Step length needed for unidirectional nucleation

A MoS2 nucleus on stepped Au(111) is modelled with two possible lattice orientations, which differ by a half turn about the surface normal. Contact with a step favours one of them by a free energy ε per unit length of contact. If the two orientations equilibrate at contact length L and temperature T, the expected fraction of nuclei in the unfavoured orientation is

p = 1 / (1 + exp(εL/kT)).

Keeping this fraction below a target f, with 0 < f < 1/2, requires

L > (kT/ε) ln((1 − f)/f).

Here k is the Boltzmann constant and ln is the natural logarithm. The text derives both formulas, turns the length into a count of lattice periods, and works out what unequal contacts and reversed steps do to the requirement.

1. Premises and conventions

Lattice. The nucleus is a rigid single layer. A third of a turn about the surface normal reproduces its lattice, and a half turn does not. Its edges lie parallel to the step, so the allowed rotations are multiples of a sixth of a turn. A half turn equals a sixth of a turn plus a third of a turn, so these two rotations lead to the same second lattice. The allowed rotations therefore give two distinct lattices.

Outline. The nucleus is a regular hexagon of side L. Its sides alternate between two edge types, A and B. Opposite sides are then of different type, and a half turn maps the outline onto itself while exchanging A and B.

Steps. The steps are straight and parallel, and they all rise in the same direction. Each nucleus lies on the lower terrace with one full side against the riser of a step. The contact length is thus L in both orientations.

Energies. The flat terrace binds both lattices equally. The free energies of free edges and of contacted edges are proportional to their lengths, and corner contributions are the same in both orientations. Both orientations contain the same atoms, since one is the other after a half turn.

Equilibrium. The two orientations reach equilibrium with each other at side length L. After that the orientation is fixed, and further growth preserves it. The length L in the formulas is therefore the contact length at which the orientation freezes, and not the length of the finished crystal.

Independence. The nuclei do not influence each other's orientation.

The orientation of lower free energy is called right, the other wrong. The label A is given to the edge type that touches the riser in the right orientation. With this labelling ε is positive whenever the two orientations differ in free energy.

2. Where the energy per length comes from

Let γ_A and γ_B be the free energies per length of the free edges, and σ_A and σ_B those of the same edges in contact with the riser. Let G0 collect everything that is equal in both orientations: the interior of the nucleus, its binding to the terrace, its corners, and the uncovered part of the step.

In the right orientation one A side touches the riser. Two A sides and three B sides remain free:

G_right = G0 + L (2γ_A + 3γ_B + σ_A).

In the wrong orientation one B side touches the riser. Three A sides and two B sides remain free:

G_wrong = G0 + L (3γ_A + 2γ_B + σ_B).

Subtracting the first line from the second gives

G_wrong − G_right = L [(γ_A − σ_A) − (γ_B − σ_B)] = εL.

Each round bracket is the free energy gained per length when a free edge is replaced by a contacted one. So ε is the difference between two attachment gains. A step that binds both edge types with the same gain has ε = 0 and selects no orientation, however large that common gain is. What selects the orientation is the contrast between the two edges at the step.

3. The wrong fraction at equilibrium

Let p be the probability that a nucleus is wrong, so that 1 − p is the probability that it is right. By the Gibbs variational principle, the equilibrium distribution at temperature T minimises the mean free energy plus the contribution from the entropy of the distribution:

Φ(p) = p G_wrong + (1 − p) G_right + kT [p ln p + (1 − p) ln(1 − p)].

Differentiate with respect to p. The derivative of p ln p is ln p + 1, and that of (1 − p) ln(1 − p) is −ln(1 − p) − 1. The constants cancel, which leaves

dΦ/dp = εL + kT ln(p/(1 − p)).

The second derivative is kT/[p(1 − p)], which is positive for 0 < p < 1. The slope tends to −∞ as p approaches 0 and to +∞ as p approaches 1. There is therefore one stationary point, and it is the minimum. Setting the slope to zero gives the odds of a wrong nucleus:

p/(1 − p) = exp(−εL/kT).

Solving for p gives

p = 1 / (1 + exp(εL/kT)).

Because every nucleus with contact length L has this probability, p is also the expected wrong fraction of the population.

Two limits check the sign. At L = 0 the formula gives p = 1/2, as it must when nothing distinguishes the orientations. For positive ε, p falls towards 0 as L grows.

It is convenient to define the selection length

λ = kT/ε,

so that p = 1/(1 + exp(L/λ)). Each additional λ of contact divides the odds of a wrong nucleus by Euler's number, exp(1).

4. The required length

The target is p < f with 0 < f < 1/2. Both sides are positive, so taking reciprocals reverses the inequality:

1 + exp(L/λ) > 1/f.

Subtracting 1 gives

exp(L/λ) > (1 − f)/f.

The logarithm is an increasing function and λ is positive, so

L > L_f, with L_f = λ ln((1 − f)/f) = (kT/ε) ln((1 − f)/f).

Each step can be reversed. Under the premises the condition is therefore both necessary and sufficient. Since f < 1/2, the ratio (1 − f)/f exceeds 1 and L_f is positive.

Three design rules follow.

First, at fixed ε the required length is proportional to T. At fixed T it is inversely proportional to ε.

Second, a stricter target costs an added length. Going from f to f/10 adds

λ ln((10 − f)/(1 − f)),

which is more than λ ln 10, because 10 − f is larger than 10(1 − f).

Third, an error in ε acts as a power on the odds. Suppose the length is set to L_f for an estimate ε, but the true value is rε. The exponent is then multiplied by r, and the odds become

p/(1 − p) = (f/(1 − f))^r.

An overestimate of ε means r < 1. Since f/(1 − f) is below 1, the odds then rise above the target.

5. From a length to a number of lattice periods

Let a be the repeat distance along an edge, and let a side contain a whole number N of periods, so that L = Na. The strict condition Na > L_f is first met at

N_min = floor(L_f/a) + 1,

where floor denotes the largest whole number that does not exceed its argument. The added 1 is also correct when L_f/a is itself a whole number, because equality would give p = f and not p < f.

The same number fixes the size of the cluster that has to equilibrate. A regular hexagon of side Na has area (3√3/2)N²a². The primitive cell of a hexagonal lattice has area (√3/2)a². Their ratio is

number of cells = 3N².

This turns the equilibrium premise into a concrete demand: nuclei with the area of 3N_min² cells must still be able to exchange orientation, by any path. If the orientation freezes at a smaller size, the smaller contact length at freezing has to be put into the formula for p, and the target is missed. Later growth along the step does not repair it, since growth preserves the orientation.

6. Nuclei with unequal contact lengths

Now let L vary from nucleus to nucleus, and write x = L/λ. From p = 1/(1 + exp(x)) it follows that

dp/dx = −p(1 − p),

d²p/dx² = p(1 − p)(1 − 2p).

For x > 0 the fraction p is below 1/2, so the second derivative is positive and p is a convex function of length. Jensen's inequality then states that the average of p over the population is at least as large as p evaluated at the average length. It is strictly larger if the lengths differ. Contacts shorter than the average therefore add more wrong nuclei than equally common contacts longer by the same amount remove.

As a result, an average length above L_f does not guarantee the target. A sufficient condition is that every contact length exceeds L_f, because every nucleus then has p < f, and so does the average.

Nuclei that form on the open terrace are the extreme case. They have L = 0 and p = 1/2. If they make up a share u of all nuclei, they contribute u/2 to the wrong fraction. Meeting the target therefore requires u < 2f, whatever the contact length of the others.

7. Steps that rise the other way

Let a share s of the nuclei, with s < 1/2, touch steps that rise in the opposite direction. Take the contact at such a step to be the half-turned copy of the original contact, with the same ε and L. The lattice favoured there is then the one called wrong elsewhere. At these steps the wrong probability is 1 − p, and over the whole surface it is

P = (1 − s)p + s(1 − p) = s + (1 − 2s)p.

Since p is positive, P exceeds s at every finite length. A target f ≤ s cannot be met by lengthening the contact. For s < f < 1/2 the condition P < f becomes

p < (f − s)/(1 − 2s).

Call the right-hand side q. Then

(1 − q)/q = (1 − f − s)/(f − s),

and the result of section 4, with q in place of f, gives

L > λ ln((1 − f − s)/(f − s)).

For s = 0 this is the earlier condition. As s approaches f, the denominator tends to zero and the required length grows without bound. Keeping the share s below f is thus a separate requirement, which contact length cannot replace.

8. What the target means for merging crystals

Consider two neighbouring nuclei on steps of uniform direction, with equal contact lengths. They have opposite orientations if the first is wrong and the second right, or the reverse. Because the nuclei are independent, the probability is

2p(1 − p).

Its derivative with respect to p is 2(1 − 2p), which is positive for p < 1/2. Meeting p < f therefore keeps the expected share of oppositely oriented neighbour pairs below 2f(1 − f). A limit on such pairs can be converted into a target f through this expression.

9. Numerical illustration: MoS2 on stepped Au(111)

Take a growth temperature of 1000 K and a target wrong fraction f = 0.01. The orientation energy is an assumed parameter, ε = 0.1 eV/nm. The lengths below are therefore results of the model and not measured properties of the MoS2–gold contact.

For the edge period, the model uses the in-plane lattice constant of bulk 2H MoS2, a = 3.16 Å (compiled value for 300 K, arXiv:1605.07067), and keeps it unchanged at the growth temperature.

Selection length:
λ = kT/ε = 0.862 nm.

Required contact length:
L_f = λ ln((1 − f)/f) = 3.96 nm.

In lattice periods:
L_f/a = 12.5, so N_min = 13.

The contact length with this whole number of periods is 4.11 nm, and the wrong fraction is p = 0.00843. With one period less it would be 0.0121, which is above the target. The hexagon that must still exchange orientation has the area of 3N_min² = 507 cells.

Unequal lengths. Let half of the nuclei have 4 periods fewer than N_min and the other half 4 periods more. The average length is unchanged and still exceeds L_f, but the wrong fraction becomes 0.0188. The population misses the target.

Nuclei without step contact. Their share must stay below 2f = 0.0200.

Reversed steps. If a share s = 0.005 of the nuclei touches steps that rise the other way, the required length increases to 4.55 nm, which means 15 periods.

Averaging over both step directions, P = s + (1 − 2s)p, gives the wrong fraction plotted here against contact length for s = 0, 0.005 and 0.02, with T = 1000 K and ε = 0.1 eV/nm held fixed. Without reversed steps the fraction keeps falling as the contact grows, whereas with them it levels off at s. The curve for s = 0.005 therefore meets the target f = 0.01 at a greater length than the curve for s = 0, and the curve for s = 0.02 never reaches it.

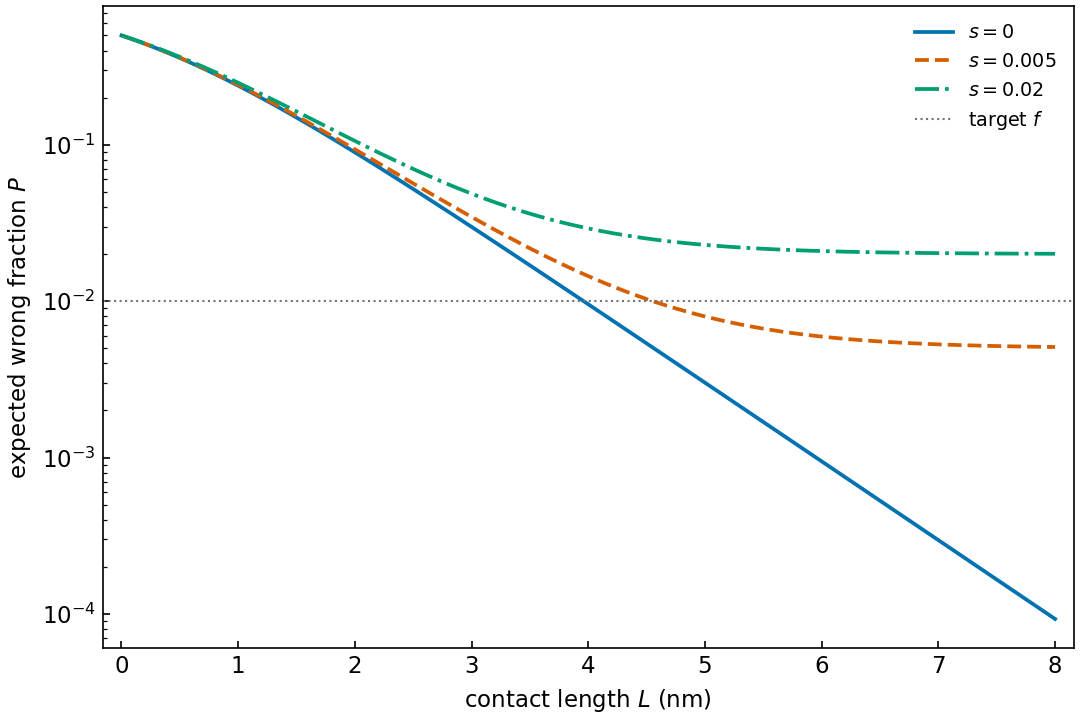

Error in ε. If the true orientation energy is half the assumed one, a contact of length L_f gives a wrong fraction of 0.0913. The required length is then twice as large, 7.92 nm.

For equal contacts on steps of uniform direction, the model's specification is a contact of at least 13 lattice periods at the moment the orientation freezes.